\section*{Margin comments on the arrest radius of a gas-filled blister}

\textbf{Beside ``clamped thin plate''.} A plate of thickness $h$ and bending rigidity $D$, isotropic in its plane, covers a circular crack of radius $a$ over a rigid substrate. Outside is vacuum, and deflections are small. Under gas pressure $p$, the equation $D\nabla^4w=p$ with $w=w'=0$ at $r=a$ gives
\begin{equation}
w=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{pa^4}{64D}.
\end{equation}
The cavity volume is the volume under the deflected plate:
\begin{equation}
V=\frac{\pi a^2w_0}{3}=Cp,\qquad C=\frac{\pi a^6}{192D}.
\end{equation}

\textbf{Beside ``energy release rate''.} What is held fixed as the crack grows? The number $M$ of ideal-gas molecules and the temperature $T$; the pressure adjusts. With a fixed reference volume $V_0$, the free energy of plate and gas is
\begin{equation}
F(a,V)=\frac{V^2}{2C(a)}-MkT\ln\frac{V}{V_0}.
\end{equation}
Mechanical equilibrium, $\partial F/\partial V=0$, gives $V^2=CMkT$, which is $pV=MkT$. Since $\partial F/\partial V$ vanishes, $dF/da$ equals the derivative at fixed $V$:
\begin{equation}
G=-\frac{1}{2\pi a}\frac{dF}{da}=\frac{MkT}{4\pi a}\,\frac{C'(a)}{C(a)}=\frac{3MkT}{2\pi a^2}.
\end{equation}

\textbf{Beside ``whatever the thickness or modulus''.} Both enter through $D$, a constant factor in $C$, and $C'/C=6/a$ does not contain it. A stiffer plate holds the same gas at higher pressure in a smaller volume, with the same product $pV$.

\textbf{Beside ``growth arrests''.} Let separation cost a constant energy $G_c$ per unit area, and let the crack not heal. At fixed $M$, $G$ falls as $a^{-2}$, so a crack that starts with $G>G_c$ and grows quasi-statically stops at
\begin{equation}
a=\sqrt{\frac{3MkT}{2\pi G_c}}.
\end{equation}

\textbf{Beside ``find $G_c$ and $M$''.} Neither is read off directly, but the shape of an arrested blister yields both. Inserting $MkT=pV$ and writing $\kappa=w_0/a^2$,
\begin{equation}
G_c=32D\kappa^2,\qquad M=\frac{64\pi Dw_0^2}{3a^2kT}.
\end{equation}
The rim curvature is $8\kappa$, so $G_c=D(8\kappa)^2/2$ is the bending energy per area at the clamped edge. Thickness and modulus now matter, because $w_0$ is given instead of $M$.

\textbf{Beside the data.} The following readings are made for the exercise and rounded as data are. They describe three arrested H$_2$ blisters in hydrogen-implanted (111) germanium, viewed at 400 $^\circ$C. The common plate thickness is 380 nm, with standard error 6 nm. The standard errors are 100 nm in each $a$ and 2 nm in each $w_0$; all errors are independent.

\begin{center}
\begin{tabular}{ccc}
Blister & $a$ (nm) & $w_0$ (nm)\\
1 & 4000 & 62\\
2 & 5000 & 103\\
3 & 6000 & 142
\end{tabular}
\end{center}

\textbf{Beside ``rigidity''.} Compiled values (Råsander, 2015) are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa, at an unstated temperature; the model assumes them at 400 $^\circ$C and treats them as free of error. With cubic compliances $s_{ij}$, plane stress in a (111) plate is isotropic:
\begin{equation}
S_1=\frac{s_{11}+s_{12}}{2}+\frac{s_{44}}{4},\qquad
S_2=s_{12}+\frac{s_{11}-s_{12}-s_{44}/2}{6},
\end{equation}
\begin{equation}
D=\frac{h^3}{12}\,\frac{S_1}{S_1^2-S_2^2}.
\end{equation}
Here $S_1$ and $S_2$ are the longitudinal and transverse in-plane compliances, $s_{44}=1/C_{44}$, and
\begin{equation}
s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
s_{12}=-\frac{C_{12}}{C_{11}+C_{12}}\,s_{11}.
\end{equation}
Hence $D=$ 0.671 nJ.

\textbf{Beside ``one $G_c$ for all''.} A common $G_c$ requires a common $\kappa$. The readings give 3.88, 4.12 and 3.94 mm$^{-1}$. Each differs from the mean $\bar\kappa=$ 3.98 mm$^{-1}$ by less than its own standard error
\begin{equation}
\delta\kappa_i=\kappa_i\sqrt{\left(\frac{\delta w_0}{w_{0,i}}\right)^2+4\left(\frac{\delta a}{a_i}\right)^2}.
\end{equation}

Crack radius $a$ is varied in the plot of centre deflection $w_0$, where the curve is $w_0=\bar\kappa a^2$ with $\bar\kappa$ held at 3.98 mm$^{-1}$. The three readings lie close to this single parabola, the middle one slightly above it.

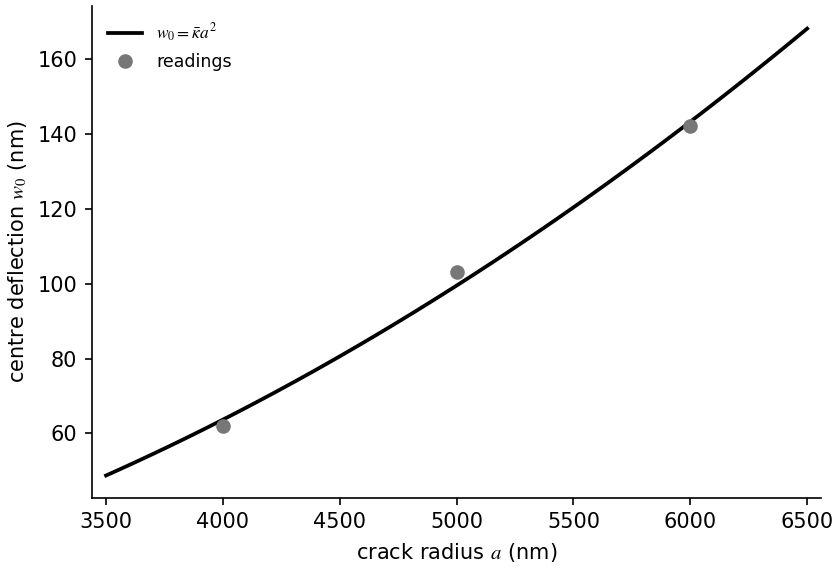

\textbf{Beside ``error''.} To first order, the three independent $\kappa_i$ and the shared $h$ give
\begin{equation}
\delta\bar\kappa=\frac13\sqrt{\sum_{i=1}^3\delta\kappa_i^2},\qquad
\frac{\delta G_c}{G_c}=\sqrt{4\left(\frac{\delta\bar\kappa}{\bar\kappa}\right)^2+9\left(\frac{\delta h}{h}\right)^2}.
\end{equation}
The factor 9 comes from $D\propto h^3$. Averaging over blisters leaves this thickness term unchanged. With $\bar\kappa$ in place of $\kappa$, the inferred separation energy is $G_c=$ 0.340 J/m$^2$, with standard error 0.025 J/m$^2$.

For each blister, with $T$ free of error,
\begin{equation}
\frac{\delta M_i}{M_i}=\sqrt{4\left(\frac{\delta w_0}{w_{0,i}}\right)^2+4\left(\frac{\delta a}{a_i}\right)^2+9\left(\frac{\delta h}{h}\right)^2}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
Blister & $M$ (billions) & $\delta M$ (billions)\\
1 & 1.16 & 0.11\\
2 & 2.05 & 0.15\\
3 & 2.71 & 0.17
\end{tabular}
\end{center}

\textbf{Beside ``dose''.} Each molecule holds two hydrogen atoms, so the arrest condition fixes the gas-phase hydrogen per crack area:
\begin{equation}
\frac{2M}{\pi a^2}=\frac{4G_c}{3kT}.
\end{equation}
The inferred $G_c$ makes this 48.8 atoms per nm$^2$, with standard error 3.5 per nm$^2$.